Negative ions and the fast instability of an inductive discharge

Conventions for all problems. The plasma fills a volume V and is described by volume-averaged densities: n_e for electrons, n₊ for one species of singly charged positive ion and n₋ for one species of singly charged negative ion. It is quasineutral, n₊ = n_e + n₋, and its electronegativity is α = n₋/n_e. The electron temperature T_e is written in energy units and is held constant. The coil carries a sinusoidal current of angular frequency ω, whose peak value I is fixed by the supply. Powers are averages over one period of this current, during which the densities are taken as constant. The equations are used for n_e > 0 and n₋ ≥ 0.

Three terms are kept apart. An equilibrium is a state in which absorbed and lost power are equal at a prescribed n₋. A steady state is an equilibrium in which the creation and destruction of negative ions balance as well. The fast response is the motion of n_e while n₋ is frozen.

Problem 1. The absorbed power

Treat the plasma as the one-turn secondary of a transformer. Its self-inductance L and its mutual inductance M with the coil are independent of n_e, and its resistance is R_p = r/n_e with constant r. Find the absorbed power as a function of n_e, and find its logarithmic slope.

Solution.

Where the resistance comes from. Give the electrons a charge −e, a mass m and a constant momentum-transfer frequency ν, and leave their inertia out of the force balance. The conductivity is then e²n_e/(mν). A current path of fixed length ℓ and cross-section S has the stated resistance, with r = mνℓ/(e²S).

The loop equation. With the time factor exp(iωt), the plasma current amplitude I_p obeys (R_p + iωL)I_p = −iωMI. The mean power dissipated in the loop is

P_abs = ½R_p|I_p|² = ½ω²M²I²R_p/(R_p² + ω²L²).   (1)

The density scale. Define n₀ = r/(ωL) and x = n_e/n₀, so that R_p = ωL/x. Equation (1) becomes

P_abs = 2P_m x/(1 + x²) = 2P_m n₀n_e/(n_e² + n₀²),   (2)

with P_m = ½R_m I² and R_m = ωM²/(2L). Since 1 − 2x/(1 + x²) = (1 − x)²/(1 + x²), the power has its maximum P_m at n_e = n₀. Thus n₀ is the electron density at which the resistance of the loop equals its reactance, and R_m is the largest resistance that the plasma presents to the coil. Neither depends on I or on n₋.

The slope. Differentiating the logarithm of (2) gives

s_abs = d ln P_abs/d ln n_e = (1 − x²)/(1 + x²).   (3)

This slope is positive below n₀, zero at n₀ and negative above. It is smaller than 1 at every x > 0, so the absorbed power per electron falls as electrons are added.

Problem 2. The lost power

Each electron loses energy in collisions with a gas of density n_g at the mean rate K_E n_g, where K_E is a constant at fixed T_e. Positive ions of mass m₊ reach a wall of area A with the flux density h u_B n₊, where u_B = √(T_e/m₊) and h is a constant. Negative ions are confined, and the wall draws no net current. Each ion–electron pair that leaves removes a constant energy ε_w. Show that the lost power is proportional to n_e + κn₋, and find κ.

Solution.

Two channels. Because the wall draws no net current and negative ions do not reach it, one electron leaves with each positive ion. Define the wall-loss frequency ν_w = h u_B A/V. Adding the collisional and wall losses gives

P_loss = V[K_E n_g n_e + ν_w ε_w(n_e + n₋)].

Collecting the terms in n_e gives

P_loss = Vw(n_e + κn₋),  w = K_E n_g + ν_w ε_w,  κ = ν_w ε_w/w.   (4)

Here w is the power lost per electron in a plasma without negative ions, and κ is the share of that power which goes to the wall. Hence 0 < κ < 1.

Why confined ions cost power. Quasineutrality attaches one extra positive ion to each negative ion. These extra positive ions add to the wall flux, and each one that leaves takes an electron and the energy ε_w with it. At frozen n₋ this part of the loss does not change with n_e.

The slope. At frozen n₋,

s_loss = ∂ ln P_loss/∂ ln n_e = n_e/(n_e + κn₋) = 1/(1 + κα).   (5)

Without negative ions s_loss = 1, which exceeds s_abs at every density. Negative ions lower s_loss toward zero, so they can bring it below a positive s_abs.

Problem 3. The fast response

Let the stored energy be εVn_e with ε = (3/2)T_e. Close the model by letting the power balance determine n_e; at fixed T_e this equation takes the place of an electron particle balance. Find the growth rate of a small displacement of n_e from an equilibrium, with n₋ frozen.

Solution.

The equation of motion. Energy conservation reads

εV dn_e/dt = P_abs − P_loss.   (6)

Put n_e equal to its equilibrium value plus a small δn_e. To first order, δn_e is proportional to exp(γt), with

γ = (∂P_abs/∂n_e − ∂P_loss/∂n_e)/(εV).

The fast response is called unstable for γ > 0 and stable for γ < 0. In the unstable case a small gain of electrons raises the absorption more than the loss, and the surplus power adds further electrons. A small deficit grows in the same way.

Why logarithmic slopes suffice. At an equilibrium the two powers have a common value P, so their derivatives are Ps_abs/n_e and Ps_loss/n_e. By (4), the second derivative in this pair equals Vw. Taking it out as a factor gives

γτ = s_abs/s_loss − 1,  τ = ε/w.   (7)

The prefactors of the two powers have cancelled from the ratio. The time τ sets the speed of the response, and any other positive value of ε would change τ and leave the sign of γ as it is.

What the fixed current does. If the absorbed power were held constant in place of the current, s_abs would be zero and (7) would give γτ = −1 for every n₋. A positive γ therefore requires an absorbed power that rises with n_e, which a fixed coil current provides below n₀.

Problem 4. The threshold

Find the negative-ion density above which an equilibrium of given n_e has an unstable fast response. Treat n_e < n₀ and n_e ≥ n₀ separately.

Solution.

One fraction. Inserting (3) and (5) into (7) gives

γτ = (1 + κα)(1 − x²)/(1 + x²) − 1.

Return to densities and use the common denominator n_e(n₀² + n_e²). The numerator is (n_e + κn₋)(n₀² − n_e²) − n_e(n₀² + n_e²). The two terms n_e n₀² cancel, and the two cubic terms add:

γτ = [κn₋(n₀² − n_e²) − 2n_e³]/[n_e(n₀² + n_e²)].   (8)

The denominator is positive, so the numerator decides the sign.

Below the absorption peak. For n_e < n₀ the factor n₀² − n_e² is positive, and dividing by it preserves the direction of an inequality. The fast response is unstable if

κn₋ > 2n_e³/(n₀² − n_e²),  n_e < n₀,   (9)

and stable if the inequality is reversed. The threshold density is n_th = 2n_e³/[κ(n₀² − n_e²)]. It rises from zero at n_e = 0 and diverges as n_e approaches n₀.

At and above the peak. For n_e ≥ n₀ that division is not allowed, and (9) does not apply. Equation (7) settles the case directly: s_abs ≤ 0 and s_loss > 0, so γτ ≤ −1. The fast response is stable however many negative ions are present.

The same result in terms of α. Dividing (9) by n_e gives κα > 2x²/(1 − x²). Solving for x² gives

x² < κα/(2 + κα).   (10)

The right side is smaller than 1, so this form of the instability condition covers both ranges of density. For α = 0 it cannot be met. At x = 1/2, for example, it requires κα > 2/3, which is κn₋ > n₀/3.

The premises used. The criterion rests on the absorption law (2), the loss law (4) and the energy equation (6), with I and T_e fixed and n₋ frozen.

Problem 5. Where the coil current went

The current does not appear in (9), because the equilibrium condition was used to remove it. Restore it: at a given I, find the equilibria for each n₋ and decide which of them satisfy (9).

Solution.

Reduced variables. Define y = κn₋/n₀ and p = P_m/(Vwn₀), so that p is proportional to I². Dividing (6) by Vwn₀ gives

τ dx/dt = Y(x) − y,  Y(x) = 2px/(1 + x²) − x.   (11)

The equilibria are the solutions of Y(x) = y, and their growth rates follow from γτ = Y′(x), where a prime denotes d/dx.

When an equilibrium exists. Write Y = x(2p − 1 − x²)/(1 + x²). For p ≤ 1/2 this is negative at every x > 0, and there is no equilibrium. For p > 1/2 it is positive between x = 0 and

x₁ = √(2p − 1),

which is the equilibrium without negative ions.

The shape of the curve. The derivatives are

Y′ = 2p(1 − x²)/(1 + x²)² − 1,  Y″ = 4px(x² − 3)/(1 + x²)³.

Between x = 0 and x = 1, Y″ is negative and Y′ falls from 2p − 1 to −1. Beyond x = 1, Y′ stays below −1. For p > 1/2 the function Y therefore has a single maximum, at some x_f < 1. This point is called the fold.

The fold. The condition Y′ = 0 is the quadratic x⁴ + 2(1 + p)x² + 1 − 2p = 0 in x². Its positive root is

x_f² = √(p² + 4p) − p − 1.   (12)

The same condition can be written 2p = (1 + x_f²)²/(1 − x_f²). Inserting this into Y gives the height of the maximum,

y_f = 2x_f³/(1 − x_f²).   (13)

This is (9) with an equality sign. The threshold is thus the line traced by the fold as the current is varied, and on it the loss line touches the absorption curve.

Two branches. For 0 < y < y_f there are two equilibria. The lower one has x < x_f and Y′ > 0, so it satisfies (9) and is unstable. The upper one has x > x_f and Y′ < 0, and it is stable. Adding negative ions moves the upper equilibrium down and the lower one up, until they merge at y = y_f.

At and beyond the merger. At the fold γ = 0, and a displacement obeys τ dδx/dt = ½Y″(δx)² to second order. Since Y″ < 0 there, a downward displacement grows. For y > y_f, equation (11) gives τ dx/dt ≤ −(y − y_f) at every x > 0. At frozen y the electron density then falls toward zero and reaches the edge of the model's range in a finite time.

Problem 6. Letting the negative ions choose their density

Negative ions are created by attachment and destroyed by recombination with positive ions:

dn₋/dt = K_a n_g n_e − K_r n₊n₋,   (14)

with constant rate coefficients K_a and K_r. Find the steady states, and show that a steady state with a stable fast response requires a current above a critical value I_c. Describe the evolution below I_c when the negative ions are slow.

Solution.

Reduced form. Define τ_s = 1/(K_r n₀) and a = K_a n_g/(K_r n₀). With n₊ = n_e + n₋, equation (14) becomes

τ_s dy/dt = G(x, y),  G = κax − y(x + y/κ).   (15)

The steady states. Setting G = 0 and y = καx gives α(1 + α) = a/x, whose positive root is

α = [√(1 + 4a/x) − 1]/2.   (16)

The electronegativity falls as x rises, and it diverges as x approaches zero. The power balance Y = y then gives the drive needed to hold this state:

p = (1 + x²)(1 + κα)/2.   (17)

Fewer per electron, more in total. On the curve G = 0 the partial derivatives are ∂G/∂x = κa − y = κα²x and ∂G/∂y = −x(1 + 2α). The slope of this curve is therefore

σ = dy/dx = κα²/(1 + 2α).   (18)

It is positive, so n₋ rises with n_e although α falls.

A single crossing. On 0 < x < 1 the quantity κα falls from infinity, while 2x²/(1 − x²) rises from zero to infinity. They are equal at a single point x_c, fixed by

κ[√(1 + 4a/x_c) − 1]/2 = 2x_c²/(1 − x_c²).   (19)

By Problem 4, steady states with x < x_c have an unstable fast response, and those with x > x_c have a stable one.

From density to current. At x_c, equation (19) gives 1 + κα = (1 + x_c²)/(1 − x_c²). Equation (17) and the definition of p then yield

p_c = (1 + x_c²)²/[2(1 − x_c²)],  I_c = √(2p_c Vwn₀/R_m).   (20)

To see how p varies along the steady states, differentiate Y = y along them, with p allowed to change:

[2x/(1 + x²)] dp/dx = σ − γτ.   (21)

For x ≥ x_c we have γ ≤ 0, so p rises steadily from p_c, and by (17) it rises without bound. Each current above I_c therefore has a single steady state with a stable fast response, and a current below I_c has none. Raising a at fixed κ raises the left side of (19), so stronger attachment raises both x_c and p_c.

Below the critical current. Take 1/2 < p < p_c and start from x = x₁, y = 0. In the limit of slow negative ions, τ/τ_s → 0 at fixed p, κ and a, the electrons stay on the upper branch y = Y(x) while y changes. At the start G = κax₁ is positive. A zero of G anywhere on this branch, the fold included, would be a steady state with γ ≤ 0, which requires p ≥ p_c. Hence G stays positive, and the negative ions accumulate until the fold is reached. Since dt = τ_s dy/G and dy = Y′dx, this takes the time

t_f = τ_s ∫ [−Y′(x)/G(x, Y(x))] dx, from x_f to x₁.   (22)

G is still positive at the fold, so y passes y_f and the fall of n_e found in Problem 5 follows.

Problem 7. What "slow" means for a steady state

Let both densities vary. Find the condition for a steady state to be linearly stable, and recover the criterion of Problem 4 from it.

Solution.

The coupled displacements. Define ν_s = x(1 + 2α)/τ_s = K_r(n_e + 2n₋). This is the rate at which n₋ relaxes at fixed n_e. Linearising (11) and (15), with the partial derivatives of G found above, gives

dδx/dt = γ δx − δy/τ,
dδy/dt = σν_s δx − ν_s δy.

Solutions proportional to exp(λt) obey

λ² − (γ − ν_s)λ + (ν_s/τ)(σ − γτ) = 0.   (23)

The signs of the roots. Both roots of a real quadratic have negative real parts when their sum is negative and their product is positive, and in no other case. The condition for decay is therefore

γτ < ν_sτ  and  γτ < σ.   (24)

If γτ > σ, the roots are real and of opposite sign, and the state is a saddle. If ν_sτ < γτ < σ, both roots have positive real parts. If γ = ν_s and γτ < σ, the roots are ±iΩ, with Ω² = (ν_s/τ)(σ − γτ).

Two consequences. Both ν_s and σ are positive, so every steady state with γ ≤ 0 satisfies (24). In particular, a steady state with n_e ≥ n₀ is stable when both densities move. A steady state with γ > ν_s is unstable. As ν_sτ tends to zero, the interval 0 < γτ < ν_sτ closes and (9) becomes the instability condition of the coupled system. For the linear stability of a steady state, the negative ions thus count as slow when ν_sτ ≪ 1.

Problem 8. A model of a CF₄ inductive plasma at 10 mTorr

The gas is CF₄ at a pressure p_g of 10 mTorr and a temperature T_g of 300 K, and it is treated as ideal. The positive ion is taken to be CF₃⁺, of mass 69 amu. The laws (2), (4), (6) and (14) are adopted with the following assumed parameters, so the results belong to this model and are not data on CF₄.

Chamber, assumed: a cylinder of radius 0.15 m and height 0.1 m, with h = 0.2 on all walls.
Energies, assumed: T_e = 4 eV and ε_w = 30 eV.
Collisional energy loss, assumed: K_E = 10⁻¹⁴ eV m³/s.
Attachment and recombination, assumed: K_a = 3 × 10⁻¹⁷ m³/s and K_r = 10⁻¹³ m³/s.
Coupling to the coil, assumed: n₀ = 3 × 10¹⁶ m⁻³ and R_m = 1 Ω.

(a) Find the constants of the reduced equations. (b) Classify the steady states with n_e = 7 × 10¹⁵, 10¹⁶, 1.8 × 10¹⁶ and 3.6 × 10¹⁶ m⁻³. (c) Find the threshold state and the critical current. (d) Follow a discharge that starts without negative ions at I = 13 A.

Solution.

(a) The constants. The gas density is n_g = p_g/(k_B T_g) = 3.22 × 10²⁰ m⁻³, where k_B is Boltzmann's constant. The chamber has V = 0.00707 m³ and A = 0.236 m². With u_B = 2370 m/s, the wall-loss frequency is ν_w = 1.58 × 10⁴ s⁻¹. Equation (4) gives w = 3.69 × 10⁶ eV/s and κ = 0.128. The power scale is Vwn₀ = 125 W and the attachment parameter is a = 3.22. The two time scales are τ = 1.63 × 10⁻⁶ s and τ_s = 3.33 × 10⁻⁴ s.

(b) The four states. For each n_e, equation (16) gives n₋, equation (9) gives the threshold n_th, equation (8) gives γ and equation (17) gives the current.

State A: n_e = 7 × 10¹⁵ m⁻³, n₋ = 2.27 × 10¹⁶ m⁻³, n_th = 6.29 × 10¹⁵ m⁻³, γ = 1.66 × 10⁵ s⁻¹, I = 13.69 A.

State B: n_e = 10¹⁶ m⁻³, n₋ = 2.65 × 10¹⁶ m⁻³, n_th = 1.95 × 10¹⁶ m⁻³, γ = 4.39 × 10⁴ s⁻¹, I = 13.66 A.

State C: n_e = 1.8 × 10¹⁶ m⁻³, n₋ = 3.37 × 10¹⁶ m⁻³, n_th = 1.58 × 10¹⁷ m⁻³, γ = −2.56 × 10⁵ s⁻¹, I = 14.54 A.

State D: n_e = 3.6 × 10¹⁶ m⁻³, n₋ = 4.36 × 10¹⁶ m⁻³, no threshold, γ = −7.43 × 10⁵ s⁻¹, I = 18.80 A.

Reading the list. States A and B have n₋ > n_th, and their fast response is unstable. State C lies below the absorption peak but has n₋ < n_th, so it is stable. State D lies above the peak and is stable, although it holds the most negative ions of the four.

With both densities free. State A has γτ = 0.270, which exceeds σ = 0.180, so it is a saddle. State B has γτ = 0.0714, which lies between ν_sτ = 0.0102 and σ = 0.143, so both of its roots have positive real parts. The coupled system thus confirms the instability of both states.

(c) The threshold. The root of (19) is x_c = 0.371. The threshold state has n_e = 1.11 × 10¹⁶ m⁻³ and n₋ = 2.77 × 10¹⁶ m⁻³, so α = 2.49. Both sides of (9) equal 3.55 × 10¹⁵ m⁻³ there. Equation (20) gives p_c = 0.750 and I_c = 13.72 A, at which the plasma absorbs 61.3 W.

Checking the premise of slow ions. At the threshold ν_sτ = 0.0108, which is small compared with 1. Solving γ = ν_s along the steady states puts the stability boundary of the coupled system at x = 0.365. The roots of (23) are imaginary there, with Ω/(2π) = 3560 Hz. The current at this boundary lies 0.075 percent below the value I_c obtained with frozen negative ions.

(d) A run below the critical current. At 13 A the drive is p = 0.674, between 1/2 and p_c. The discharge starts at x₁ = 0.589, that is, at n_e = 1.77 × 10¹⁶ m⁻³, where its fast response is stable. Attachment then moves it down the upper branch. By (12) and (13), it meets the fold at n_e = 9.52 × 10¹⁵ m⁻³ and n₋ = 1.67 × 10¹⁶ m⁻³. In the limit of slow negative ions, (22) gives t_f = 1.46 × 10⁻⁴ s for this passage, which is 90 times τ.

At the electron density of the fold, attachment and recombination would balance at n₋ = 2.59 × 10¹⁶ m⁻³, which is above the threshold value just reached. The negative-ion density therefore keeps rising past the threshold, no equilibrium remains, and the electron density of the model discharge collapses.

The passage down the upper branch to the fold can be followed in the plot of n₋ against n_e, which shows the equilibria at I = 13 A and at I_c = 13.72 A, the threshold (9) and the negative-ion balance (16), all for κ = 0.128 and a = 3.22. The curve for 13 A lies below the balance curve, so negative ions accumulate and the discharge climbs it from the right until it meets the threshold at the maximum. At I_c the maximum just reaches the balance curve, and the three curves meet in the threshold state at n_e = 1.11 × 10¹⁶ m⁻³.

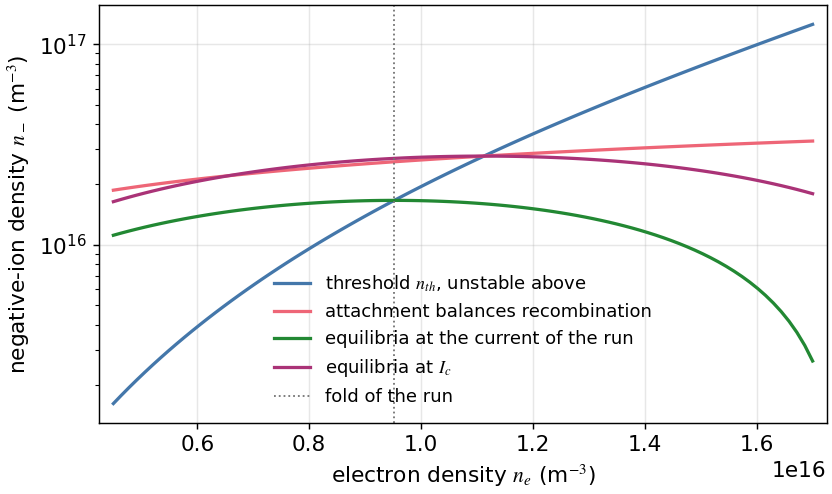

